Oxygen dimers in silicon: the first correction to diluteness

Model. I take a rigid diamond lattice with N_Si atoms per unit volume, hence 2N_Si bond sites, each holding at most one oxygen atom. Sites sharing a silicon atom are neighbours, so each has six, and there are 6N_Si neighbouring pairs per unit volume. Every occupied pair lowers the energy by E_b > 0, additively. I assume equilibrium and set the vibrational entropy factor to one. A configuration with n oxygen atoms and p occupied pairs has weight zⁿwᵖ, where z is the activity and w = exp(E_b/(k_B T)).

[Oi] counts atoms with no occupied neighbour, [O2i] pairs with no further occupied neighbour, and C all oxygen. The site occupation is θ = C/(2N_Si).

Where diluteness enters. Deleting an isolated atom leaves 7 sites empty: its own and its neighbours. Deleting a dimer leaves all bonds of three silicon atoms empty, 3×4 − 2 = 10 sites. The deletions are one-to-one and divide the weight by z and z²w respectively. With P₇ and P₁₀ the probabilities that these sets are empty,

[Oi] = 2N_Si z P₇,  [O2i] = 6N_Si z²w P₁₀.  (1)

Diluteness means keeping the lowest order in z. Then P₇ = P₁₀ = 1, [Oi] = C, and eliminating z gives

[O2i] = (3/(2N_Si)) [Oi]² w.  (2)

One order further. On M sites with periodic boundaries, 3M of the M(M − 1)/2 two-atom configurations are bound. The grand partition function is

Ξ = 1 + Mz + [M(M − 1)/2 + 3M(w − 1)]z² + …,

so (ln Ξ)/M = z + (3w − 7/2)z² + O(z³). Applying z d/dz gives

θ = z + (6w − 7)z² + O(z³).  (3)

Clusters of three or more atoms first contribute at order z³. Keeping m sites empty replaces M by M − m in the linear term of Ξ, so Pₘ = 1 − mz + O(z²). Inserting this in (1), with z = θ to lowest order, I find

[O2i] = (3/(2N_Si)) [Oi]² w [1 + 4θ + O(θ²)].  (4)

This is site blocking, and it favours the dimer: two isolated atoms need 14 sites clear of other oxygen, a dimer 10.

To work at given total oxygen, I invert (3), z = θ − (6w − 7)θ² + O(θ³), and obtain from (1) the depletion of isolated atoms, [Oi] = C[1 − 6wθ + O(θ²)]. Then (4) becomes

[O2i] = (3/(2N_Si)) C² w [1 − (12w − 4)θ + O(θ²)].  (5)

As a check, w = 1 means random occupation. The eight sites around a pair are then empty with probability (1 − θ)⁸ = 1 − 8θ + …, in agreement with (5).

Size. I model float-zone silicon with C = 10¹⁶ cm⁻³ at 400 °C, assuming N_Si = 5 × 10²² cm⁻³ and E_b = 0.3 eV; the numbers below belong to this model. They are θ = 1.00 × 10⁻⁷, w = 176 and, from (2) with [Oi] = C, a dimer concentration of 5.29 × 10¹¹ cm⁻³.

For attractive pairs and six neighbours, the Lee–Yang circle theorem puts the zeros of Ξ on |z|w³ = 1, so series (3) converges for zw³ < 1. Attraction makes θ ≥ z/(1 + z), so zw³ is at most θw³/(1 − θ) = 0.547, and the condition holds.

Blocking raises the dimer concentration by the fraction 4θ = 4.00 × 10⁻⁷. Depletion lowers it by 12wθ = 2.115 × 10⁻⁴, which is 3w = 529 times as much. The net first-order correction at fixed total oxygen is a decrease of 0.0211 %, or 1.12 × 10⁸ dimers per cm³.

The gap between depletion and blocking, a factor 3w, narrows on heating but never closes, since w > 1. The plot shows both fractions against temperature at fixed C = 10¹⁶ cm⁻³ and E_b = 0.3 eV: 12wθ falls with w, while 4θ stays constant. Above the vertical line at 375 °C, θw³/(1 − θ) < 1 guarantees that series (3) converges; below it this bound gives no guarantee.

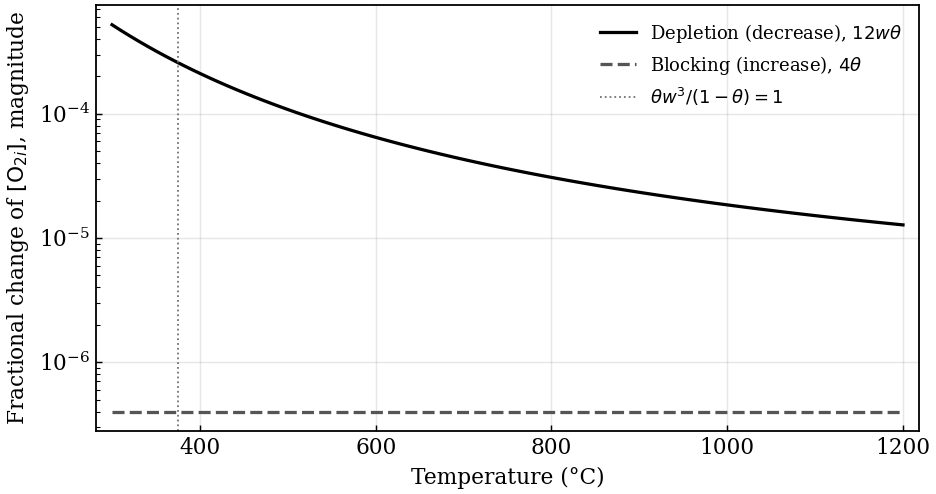

